Dear colleague,

You want a molecular diameter from a viscosity reading on a $\mathrm{CO_2}$ process line, and from that diameter the cross sections for momentum loss and energy transfer. Smooth hard spheres give all of these in closed form. Below I derive the scattering law twice, by orbits and by impulses, then list what each route assumes and turn a viscosity into a diameter.

## What is to be shown

Two smooth, impenetrable spheres have masses $m_1, m_2$ and diameters $d_1, d_2$. At contact their centres are a distance

$$d=\tfrac12(d_1+d_2)$$

apart, and they exert no force on each other at larger separation. Write $M=m_1+m_2$ and $\mu=m_1m_2/M$. The relative position is $\mathbf r=\mathbf r_1-\mathbf r_2$ and the relative velocity before the collision is $\mathbf g=\mathbf v_1-\mathbf v_2$, with magnitude $g$. Primes mark values after the collision, and hats mark unit vectors. The scattering angle $\chi$ in the centre-of-mass frame is the angle between $\mathbf g$ and $\mathbf g'$. The impact parameter $b$ is the distance by which the centres would miss each other on straight paths.

The differential cross section $d\sigma/d\Omega$ is the rate of scattering into a unit solid angle, divided by the flux of a uniform, parallel relative beam. The transport cross sections are defined by

$$Q_l=\int(1-\cos^l\chi)\,\frac{d\sigma}{d\Omega}\,d\Omega,\qquad l=1,2,$$

with no further numerical factor in $Q_2$. $Q_1$ is the momentum-transfer cross section and $Q_2$ the viscosity cross section.

For the energy statement, sphere 2 is at rest in the laboratory and sphere 1 arrives with kinetic energy $E_1=\frac12m_1g^2$. The energy given to sphere 2 is $\varepsilon$. The claims are

$$b=d\cos\frac{\chi}{2},\qquad \frac{d\sigma}{d\Omega}=\frac{d^2}{4},\qquad \sigma=Q_1=\pi d^2,\qquad Q_2=\frac{2}{3}\pi d^2,$$

and, among collisions, $\varepsilon$ is uniformly distributed on $(0,\varepsilon_{\max})$, where

$$\varepsilon_{\max}=\frac{4m_1m_2}{M^2}E_1 .$$

## First derivation: conserved quantities along the orbit

The relative motion is that of one particle of mass $\mu$ in a central potential. Let the potential be zero for $r>d$ and $V_0$ for $r<d$, with $V_0$ larger than the relative energy $E=\frac12\mu g^2$. The hard wall is the limit $V_0\to\infty$.

The angular momentum is $\mu gb$, so $\dot\varphi=gb/r^2$, with $\varphi$ the polar angle in the orbital plane. Energy conservation then gives, for $r>d$,

$$\tfrac12\mu\dot r^2=E\left(1-\frac{b^2}{r^2}\right).$$

For $r<d$ the right-hand side becomes $E(1-b^2/r^2)-V_0$, which is at most $E-V_0<0$. The inner region is therefore inaccessible. If $b<d$, the particle reaches $r=d$ with $\dot r<0$. It must stay outside, and energy conservation fixes $\dot r^2$, so $\dot r$ changes sign and keeps its magnitude. This holds for every $V_0>E$, and hence in the hard-wall limit. If $b>d$, the closest approach is $b$ itself and there is no deflection.

On the incoming leg the polar angle swept out is

$$\Delta\varphi=\int_d^\infty\frac{b\,dr}{r^2\sqrt{1-b^2/r^2}}
=\int_0^{b/d}\frac{du}{\sqrt{1-u^2}}=\arcsin\frac bd,$$

with the substitution $u=b/r$. The outgoing leg has the same $|\dot r|$ and $\dot\varphi$ at each $r$, so it sweeps the same angle. An undeflected straight path sweeps $\pi$ in total. The deflection is the difference,

$$\chi=\pi-2\arcsin\frac bd,$$

and therefore

$$b=d\sin\left(\frac{\pi-\chi}{2}\right)=d\cos\frac\chi2 .$$

As $b$ grows from 0 to $d$, $\chi$ falls steadily from $\pi$ to 0. Each angle thus comes from one impact parameter. Squaring gives

$$b^2=\frac{d^2}{2}(1+\cos\chi).$$

The particles scattered between $\chi$ and $\chi+d\chi$ come from a ring of area

$$d\sigma=2\pi b\,|db|=\pi\,|d(b^2)|=\frac{\pi d^2}{2}\sin\chi\,d\chi .$$

They leave into the solid angle $d\Omega=2\pi\sin\chi\,d\chi$. The quotient is

$$\frac{d\sigma}{d\Omega}=\frac{d^2}{4},$$

which contains neither $\chi$ nor $g$. Scattering is isotropic in the centre-of-mass frame, and integration over $4\pi$ gives $\sigma=\pi d^2$.

With $c=\cos\chi$, the transport cross sections are

$$Q_l=\frac{\pi d^2}{2}\int_{-1}^{1}(1-c^l)\,dc .$$

The integral is $2$ for $l=1$ and $2-\frac23=\frac43$ for $l=2$. Hence $Q_1=\pi d^2$ and $Q_2=\frac23\pi d^2$.

For the energy, return to the laboratory. The centre of mass moves with the constant velocity $\mathbf V$, and $\mathbf v_2=\mathbf V-(m_1/M)\mathbf g$ before the collision. The same relation holds afterwards with $\mathbf g'$. Since $\mathbf v_2=0$ initially,

$$\mathbf v_2'=\frac{m_1}{M}(\mathbf g-\mathbf g').$$

Because $|\mathbf g'|=g$, we have $|\mathbf g-\mathbf g'|^2=2g^2(1-\cos\chi)$, and so

$$\varepsilon=\tfrac12m_2|\mathbf v_2'|^2=\frac{m_1^2m_2g^2}{M^2}(1-\cos\chi)
=\varepsilon_{\max}\,\frac{1-\cos\chi}{2}.$$

Isotropy makes $\cos\chi$ uniform on $(-1,1)$. The linear map to $\varepsilon$ preserves uniformity, so the probability density of $\varepsilon$ is $1/\varepsilon_{\max}$ on $(0,\varepsilon_{\max})$.

## Second derivation: impulses on the contact sphere

This route uses no potential, no orbit and no impact parameter. Let $\mathbf n$ be the unit vector from the centre of sphere 2 to the centre of sphere 1 at contact. Smooth surfaces transmit no tangential impulse. Sphere 1 therefore receives $J\mathbf n$ and sphere 2 receives $-J\mathbf n$. Dividing by the masses and subtracting,

$$\mathbf g'=\mathbf g+J\left(\frac1{m_1}+\frac1{m_2}\right)\mathbf n=\mathbf g+\frac J\mu\,\mathbf n .$$

Total momentum is conserved by construction. Conservation of kinetic energy then requires $|\mathbf g'|^2=g^2$, or

$$\frac{2J}{\mu}\,\mathbf g\cdot\mathbf n+\frac{J^2}{\mu^2}=0 .$$

The root $J=0$ would let the spheres pass into each other. The other root is $J=-2\mu\,\mathbf g\cdot\mathbf n$. Define $w=-\hat{\mathbf g}\cdot\mathbf n$, which is positive for approaching spheres. Then

$$J=2\mu gw,\qquad \hat{\mathbf g}'=\hat{\mathbf g}+2w\,\mathbf n,\qquad \cos\chi=1-2w^2 .$$

Next comes the rate. In the relative frame, contacts lie on a sphere of radius $d$. The element of this sphere belonging to the solid angle $d\omega$ of $\mathbf n$ has area $d^2d\omega$. It presents the projected area $w\,d^2d\omega$ to the beam, so

$$d\sigma=d^2\,w\,d\omega$$

on the hemisphere facing the beam. Integrating over that hemisphere,

$$\sigma=2\pi d^2\int_0^1w\,dw=\pi d^2 .$$

To find the angular distribution, take $-\hat{\mathbf g}$ as polar axis and let $\mathbf n$ have polar angle $\theta$ and azimuth $\phi$, so that $w=\cos\theta$. The component of $\hat{\mathbf g}'$ along the axis is $-1+2\cos^2\theta=\cos2\theta$. The transverse component is $2\cos\theta\sin\theta=\sin2\theta$, at the same azimuth. Thus reflection doubles the polar angle and leaves the azimuth alone. The outgoing solid angle is

$$d\Omega=\sin2\theta\,d(2\theta)\,d\phi=4\cos\theta\,\sin\theta\,d\theta\,d\phi=4w\,d\omega .$$

As $\theta$ runs from 0 to $\pi/2$, the outgoing directions cover the full sphere once. The factor $w$ from the projected area cancels the factor $w$ from the reflection:

$$\frac{d\sigma}{d\Omega}=\frac{d^2w\,d\omega}{4w\,d\omega}=\frac{d^2}{4}.$$

The transport cross sections can be found on the contact sphere without this distribution. The fraction of forward relative momentum lost in one collision is $1-\cos\chi=2w^2$. Weighting it with $d\sigma$ gives

$$Q_1=2\pi d^2\int_0^1 2w^2\,w\,dw=\pi d^2 .$$

For the second, $1-\cos^2\chi=1-(1-2w^2)^2=4w^2(1-w^2)$, and

$$Q_2=2\pi d^2\int_0^1 4w^2(1-w^2)\,w\,dw=8\pi d^2\left(\frac14-\frac16\right)=\frac23\pi d^2 .$$

The energy transfer follows directly from the impulse. Sphere 2 starts at rest and acquires momentum of magnitude $J$, so

$$\varepsilon=\frac{J^2}{2m_2}=\frac{2\mu^2g^2}{m_2}\,w^2=\frac{4m_1m_2}{M^2}E_1\,w^2=\varepsilon_{\max}w^2 .$$

For any $s$ between 0 and 1, the fraction of collisions with $\varepsilon<s\,\varepsilon_{\max}$ is

$$\frac{2\pi d^2}{\pi d^2}\int_0^{\sqrt s}w\,dw=s .$$

A cumulative fraction equal to $s$ is the uniform distribution.

Finally, $b$ is the distance of the contact point from the beam axis through the centre of the contact sphere, so $b=d\sin\theta$. The angle doubling reads $\chi=\pi-2\theta$, which returns $b=d\cos(\chi/2)$ and joins the two routes.

## What each route assumes

Both routes rest on these premises:

- The motion is classical, and two spheres collide at a time.
- Translational kinetic energy is conserved, so no energy goes into rotation, vibration or electronic excitation.
- The relative beam is parallel and uniform across the collision disc.
- For the energy law, the target is at rest before the collision.

The orbit route assumes in addition a central potential. Its working tools are conservation of energy and of orbital angular momentum, which together fix the outgoing leg once the incoming leg is known. The reversal of the radial velocity is a result there, obtained from energy conservation and the inaccessible core. Converting rings into solid angles also uses the one-to-one relation between $b$ and $\chi$, which the explicit formula supplies.

The impulse route assumes instead an instantaneous contact and an impulse along the line of centres. It needs no force law. Conservation of orbital angular momentum is a result there: the impulse is parallel to $\mathbf r=d\,\mathbf n$ and has no moment about the origin of the relative motion.

The second route also extends to another shape. Let a point particle strike a fixed, smooth, convex body whose surface has Gaussian curvature $\kappa>0$. The area belonging to the solid angle $d\omega$ of the normal is then $d\omega/\kappa$ in place of $d^2d\omega$. The same cancellation gives $d\sigma/d\Omega=1/(4\kappa)$, evaluated at the point of reflection. A sphere has the same $\kappa=1/d^2$ everywhere, and this constancy is the source of its isotropy.

## What a laboratory detector sees

Isotropy refers to the centre-of-mass frame. For equal masses and a target at rest, $\mathbf V=\mathbf g/2$ and the projectile leaves with

$$\mathbf v_1'=\tfrac12(\mathbf g+\mathbf g').$$

The sum of two vectors of equal length bisects the angle between them, so the laboratory angle is $\psi=\chi/2$. It lies between 0 and $\pi/2$. The solid angles are related by $d\Omega=4\cos\psi\,d\Omega_{\rm lab}$, and

$$\left(\frac{d\sigma}{d\Omega}\right)_{\rm lab}=d^2\cos\psi .$$

For equal masses and a target at rest, the projectile distribution in the laboratory frame is therefore peaked forward, although the scattering is isotropic in the centre-of-mass frame.

## From viscosity to diameter

I use a model gas: smooth spheres of mass 44 amu, the mass of a $\mathrm{CO_2}$ molecule, at 300 K, with an assumed viscosity of 1.5 × 10⁻⁵ Pa s. The results below belong to this model gas. To obtain your effective diameter, put your own viscosity reading and the temperature at which it was taken into the formula for $d^2$ below.

The link is the first Chapman–Enskog approximation, with one Sonine polynomial, for a dilute single-component gas with elastic binary collisions and small gradients over a mean free path:

$$\eta=\frac{5k_BT}{8\,\Omega},\qquad
\Omega=\sqrt{\frac{k_BT}{\pi m}}\int_0^\infty e^{-x^2}x^7Q_2\,dx,\qquad x^2=\frac{mg^2}{4k_BT}.$$

For hard spheres $Q_2$ does not depend on $x$ and comes out of the integral. The remaining integral equals 3, so $\Omega=2\pi d^2\sqrt{k_BT/(\pi m)}$ and

$$\eta=\frac{5\sqrt{\pi mk_BT}}{16\pi d^2},\qquad
d^2=\frac{5\sqrt{\pi mk_BT}}{16\pi\eta}.$$

For like spheres $d$ is the diameter of one sphere. The model gas has

- diameter $d$ = 0.452 nm,
- total and momentum-transfer cross section $\sigma=Q_1$ = 0.642 nm²,
- viscosity cross section $Q_2$ = 0.428 nm².

Two consequences matter for your data analysis. First, $d\propto\eta^{-1/2}$ at fixed temperature, so a small relative error in $\eta$ produces half that relative error in $d$, with opposite sign. Second, the viscosity determines $Q_2$. If $\sigma=\pi d^2$ were inserted in its place, the inferred diameter would shrink by the factor $\sqrt{2/3}$, here to 0.369 nm.

A second temperature tests the model. With $d$ held fixed, $\eta\propto\sqrt T$, and the model gas must have a viscosity of 1.73 × 10⁻⁵ Pa s at 400 K. For your gas, compare the ratio of the viscosities at two temperatures with the square root of the ratio of the absolute temperatures: one temperature-independent diameter within the formula used requires the two to be equal.

The sphere diameter $d$ inferred from the formula above is plotted against the viscosity $\eta$ for a molecular mass of 44 amu, at 300 K and at 400 K. Each curve falls as $\eta$ rises, and the same viscosity gives a larger diameter at the higher temperature. The horizontal line marks the diameter of the model gas and meets the curves at the two viscosities 1.5 × 10⁻⁵ Pa s and 1.73 × 10⁻⁵ Pa s.

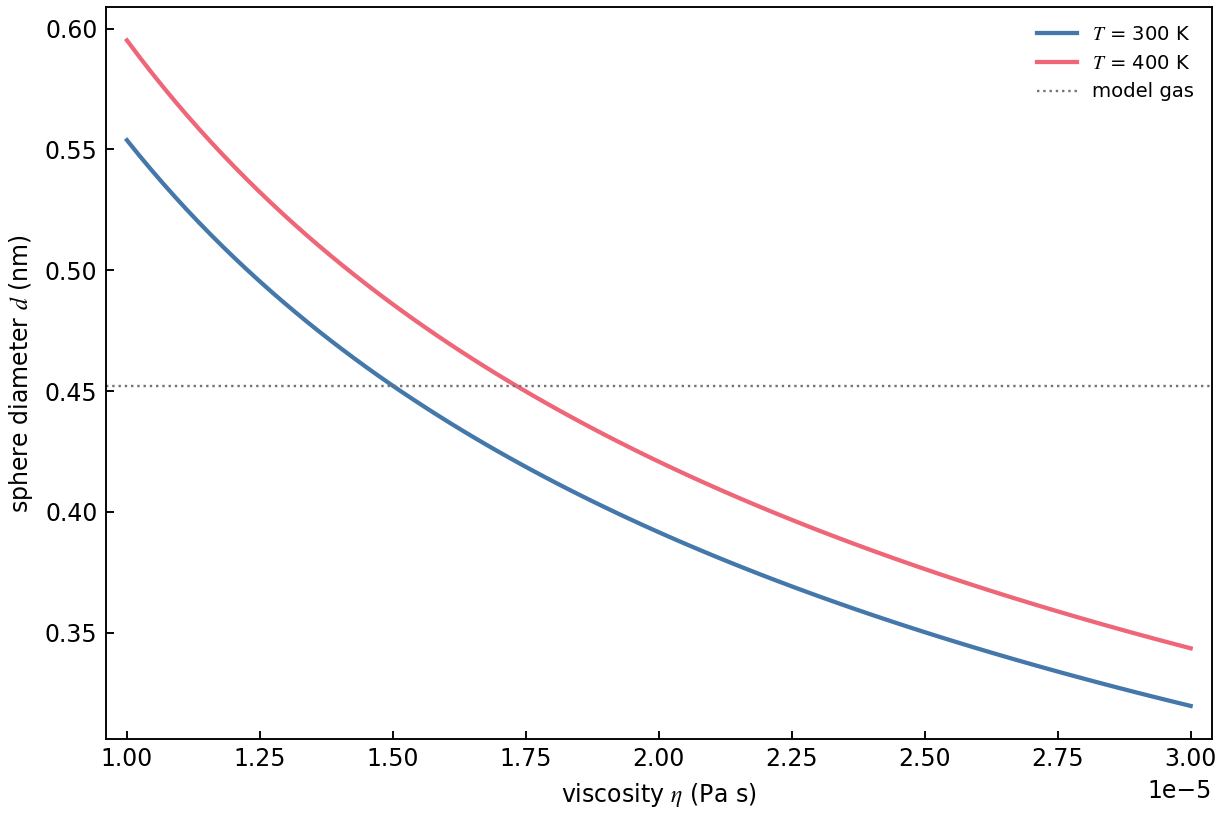

## Using the diameter in an energetic collision

Let a sphere of mass 16 amu, with an assumed diameter of 0.3 nm and a kinetic energy of 5 eV, strike a model-gas sphere at rest. The centre distance at contact is the mean of the two diameters, 0.376 nm, and the collision cross section is 0.444 nm². The largest transfer is $\varepsilon_{\max}$ = 3.91 eV. By uniformity the mean transfer is half of this, 1.96 eV.

The fraction of collisions that transfer more than a threshold $\varepsilon_0<\varepsilon_{\max}$ is $1-\varepsilon_0/\varepsilon_{\max}$. For $\varepsilon_0$ = 1 eV it equals 0.744. Multiplying by the collision cross section gives 0.331 nm² for transfers above that threshold.